QUESTION: How do the vapour pressures over silica in a sealed, neutral cell scale?

I have cristobalite in a sealed inert cell at 1700 K. The cell held no gas at the start, and its walls neither give nor take oxygen or silicon. If SiO₂(s) = SiO(g) + ½ O₂(g) is the only vaporisation reaction, which pressures result? And when does the answer change its form: with some extra oxygen, some extra SiO, dissociation of O₂, a very large cell, or another temperature?

ANSWER

In the initially empty cell, while solid remains,

p(O₂) = (K/2)^(2/3),  p(SiO) = 2^(1/3) K^(2/3).

Here p is a pressure divided by the standard pressure p° = 100000 Pa, and K is the equilibrium constant of the reaction as you wrote it. The premises are ideal gases, one temperature throughout, and pure SiO₂ of unit activity as the sole condensed phase.

Two conditions give this result. Mass action requires p(SiO) p(O₂)^(1/2) = K. The solid releases two SiO for each O₂, and both gases share one volume and temperature, so p(SiO) = 2 p(O₂). Together, 2 p(O₂)^(3/2) = K.

1. Dimensional analysis

With pressures P = p p° in pascals, mass action reads P(SiO) P(O₂)^(1/2) = K p°^(3/2). The right side has the dimension pressure^(3/2). Neither the cell volume nor the amount of solid enters the two conditions, so the one pressure scale available is K^(2/3) p°. Dimensional analysis gives the power 2/3, and stoichiometry gives the prefactors.

A convenient scale is q = (K/2)^(2/3), with the reduced pressures

x = p(O₂)/q,  s = p(SiO)/(2q).

Mass action becomes s √x = 1, and the empty cell has x = s = 1.

2. Extra oxygen or extra SiO

Define the oxygen surplus e = p(O₂) − p(SiO)/2. The reaction changes p(SiO) by twice the change in p(O₂), so it leaves e unchanged at fixed temperature and gas volume. Added O₂ makes e positive. Added SiO of pressure u makes e = −u/2.

With ε = e/q the two conditions combine into

(x − ε) √x = 1,  s = x − ε.

For x above both 0 and ε, the left side rises steadily from 0 without bound, so there is one physical root.

Small surplus, |ε| ≪ 1. Put x = 1 + δ in x − ε = x^(−1/2) and expand to second order: (3/2)δ − (3/8)δ² = ε. Hence

x = 1 + 2ε/3 + ε²/9 + …
s = 1 − ε/3 + ε²/9 + …

Two thirds of a small oxygen surplus remain visible as extra O₂. The last third is taken up by SiO returning to the solid.

Large oxygen surplus, ε ≫ 1. Now x ≈ ε, and one iteration of s = (ε + s)^(−1/2) gives

s = ε^(−1/2) − 1/(2ε²) + …
x = ε + ε^(−1/2) + …

In the original variables, p(SiO) ≈ K/√e.

Large SiO surplus, ε = −η with η ≫ 1. Now s ≈ η, and x = (η + x)^(−2) gives

x = η^(−2) − 2η^(−5) + …
s = η + η^(−2) + …

In the original variables, p(O₂) ≈ (K/u)².

Crossovers. The leading forms meet at ε = 1 and at ε = −1, that is, where |e| equals the O₂ pressure of the neutral cell. The full equation gives x = 1.75 and s = 0.755 at ε = 1, and x = 0.466 and s = 1.47 at ε = −1.

How abruptly does p(SiO) leave its neutral value as a surplus of either gas grows? The plot shows s against |ε| at fixed temperature, with solid present and neither dissociation nor condensed silicon, next to the leading forms joined at |ε| = 1. Both full curves turn gradually from the common plateau, upwards for extra SiO and downwards for extra oxygen, and are furthest from the leading forms at the crossover.

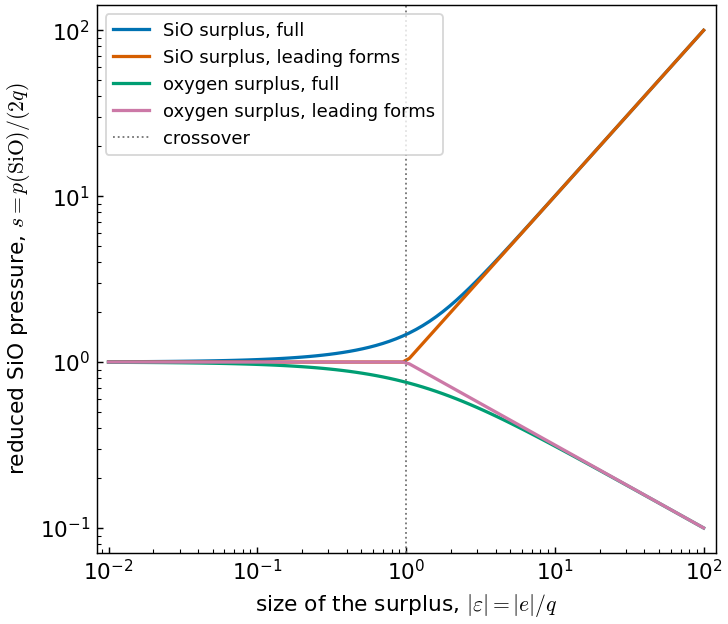

The local power of K also shows the regime. Differentiating 2[p(O₂) − e] p(O₂)^(1/2) = K at fixed e gives

d ln p(SiO) / d ln K = 2x/(3x − ε).

This is 2/3 in the neutral cell, tends to 1 under a large oxygen surplus, and tends to 0 under a large SiO surplus.

The SiO-rich branch ends where silicon condenses. For SiO₂(s) = Si(condensed) + O₂(g), with constant K_Si, the silicon activity is K_Si/p(O₂). Silicon stays absent while p(O₂) > K_Si. At the limit, p(SiO) = K/√K_Si.

3. Dissociation of O₂

Let O₂ = 2 O have the constant K_O, so p(O) = √(K_O p(O₂)). This relaxes your premise of a single reaction. For an initially empty cell the oxygen balance is now p(SiO) = 2 p(O₂) + p(O). With d = √(K_O/q) it becomes

x^(3/2) + (d/2) x = 1,  s = x^(−1/2).

Weak dissociation, d ≪ 1. Inserting a power series in d gives

x = 1 − d/3 + d²/12 + …
s = 1 + d/6 + …

The d² term of s cancels.

Strong dissociation, d ≫ 2. The linear term dominates, and one iteration gives

x = (2/d) [1 − (2/d)^(3/2) + …]
s = (d/2)^(1/2) [1 + ½ (2/d)^(3/2) + …]

In the original variables, p(SiO) ≈ K^(1/2) K_O^(1/4). The power of K at fixed K_O has dropped from 2/3 to 1/2, because the vapour is now mainly SiO and O in equal amounts.

The leading forms meet at d = 2, which means K = K_O^(3/2)/4. Above this K the cell is on the O₂ side.

4. Cell volume and amount of silica

Return to the single reaction and the initially empty cell. Let N formula units of SiO₂ be loaded, and let V be the gas volume. Complete vaporisation would give p(SiO) = N k_B T/(V p°) = π and p(O₂) = π/2. The quotient π (π/2)^(1/2) reaches K at π = 2q. The crossover volume is therefore

V× = N k_B T/(2 q p°).

• V < V×: solid remains, p(SiO) = 2q whatever the volume, and the vaporised fraction is V/V×.
• V > V×: no solid remains, and p(SiO) = π falls as 1/V.

Both forms hold up to V× within the premises. The correction to each is zero, and the crossover is a kink.

5. Temperature

Take the reaction enthalpy ΔH and entropy ΔS as constant, so K = exp(ΔS/R − ΔH/(RT)). Then

ln q = (2/3) [ΔS/R − ΔH/(RT) − ln 2].

Both pressures of the neutral cell have the apparent enthalpy 2ΔH/3. The temperature scale for a change by a factor of about e = exp(1) is

T* = 3RT²/(2ΔH).

For a small step ΔT, with θ = ΔT/T*,

q(T + ΔT)/q(T) = 1 + θ + θ² (1/2 − T*/T) + …

For a step that is not small compared with T*, the full exponential is needed:

q(T + ΔT)/q(T) = exp[θ/(1 + ΔT/T)].

The formula also has a formal high-temperature regime, RT ≫ 2ΔH/3. There q approaches [exp(ΔS/R)/2]^(2/3), with the leading correction factor 1 − 2ΔH/(3RT). The formal crossover is at T = 2ΔH/(3R). Towards low temperature, q vanishes exponentially.

At a fixed oxygen surplus e, the crossover of section 2 becomes a temperature. Setting q = e gives

T× = ΔH/[ΔS − R ln(2 e^(3/2))].

Well below T×, where q ≪ e, the surplus supplies most of the O₂. Well above it, where q ≫ e, the vaporising silica does. Here e is the surplus pressure at T× itself.

6. Numbers for the cell at 1700 K

I assume ΔH = 780 kJ/mol and ΔS = 240 J/(mol K) for the vaporisation reaction. The numbers below therefore describe a model silica.

Neutral cell:
• K = 3.72 × 10⁻¹²
• P(O₂) = 0.00151 Pa
• P(SiO) = 0.00302 Pa

Sensitivity: raising the reaction Gibbs energy by 10 kJ/mol multiplies both pressures by exp[−2δG/(3RT)] = 0.624. The temperature scale is T* = 46.2 K. The formal high-temperature crossover lies at 6.25 × 10⁴ K, so the cell is on the low-temperature side.

Oxygen surplus: the crossover is at 0.00151 Pa. Take a surplus of 0.1 Pa, measured at the cell temperature. Then ε = 66.2, and the full equation gives P(SiO) = 3.71 × 10⁻⁴ Pa, which is 0.123 times the neutral value. The local power of K is 0.999. For this surplus pressure, T× = 1920 K.

SiO surplus: I assume a Gibbs energy of 610 kJ/mol for SiO₂(s) = Si(condensed) + O₂(g) at this temperature. Then K_Si = 1.81 × 10⁻¹⁹, which is below p(O₂) of the neutral cell, so no silicon condenses there. The SiO-rich branch ends at η = 2.89 × 10⁵ and P(SiO) = 874 Pa.

Dissociation: I assume a Gibbs energy of 275 kJ/mol for O₂ = 2 O at this temperature. Then d = 0.485, below the crossover at 2. The full balance gives
• P(O₂) = 0.00129 Pa
• P(O) = 6.78 × 10⁻⁴ Pa
• P(SiO) = 0.00327 Pa

In this model, atomic oxygen raises P(SiO) by 8.1 % and lowers P(O₂) by 14 %. The formulas at the top belong to the single-reaction premise, and d measures the departure from it.

Volume: load 1 mg of SiO₂, with formula mass 60.08 amu, into a gas volume of 10 cm³. With the single reaction, V× = 77.8 m³. The cell is below the kink, and the vaporised fraction is 1.28 × 10⁻⁷.

7. Which law applies

• Neutral cell, |e| ≪ q, d ≪ 1, V < V×: p(SiO) = 2^(1/3) K^(2/3)
• Oxygen surplus, e ≫ q, dissociation left out, solid present: p(SiO) ≈ K/√e
• SiO surplus, u ≫ 2q, dissociation left out, solid present, no condensed silicon: p(SiO) ≈ u and p(O₂) ≈ (K/u)²
• Strong dissociation, d ≫ 2, initially empty cell, solid present: p(SiO) ≈ K^(1/2) K_O^(1/4)
• Solid used up, V > V×, single reaction, initially empty cell: p(SiO) = N k_B T/(V p°)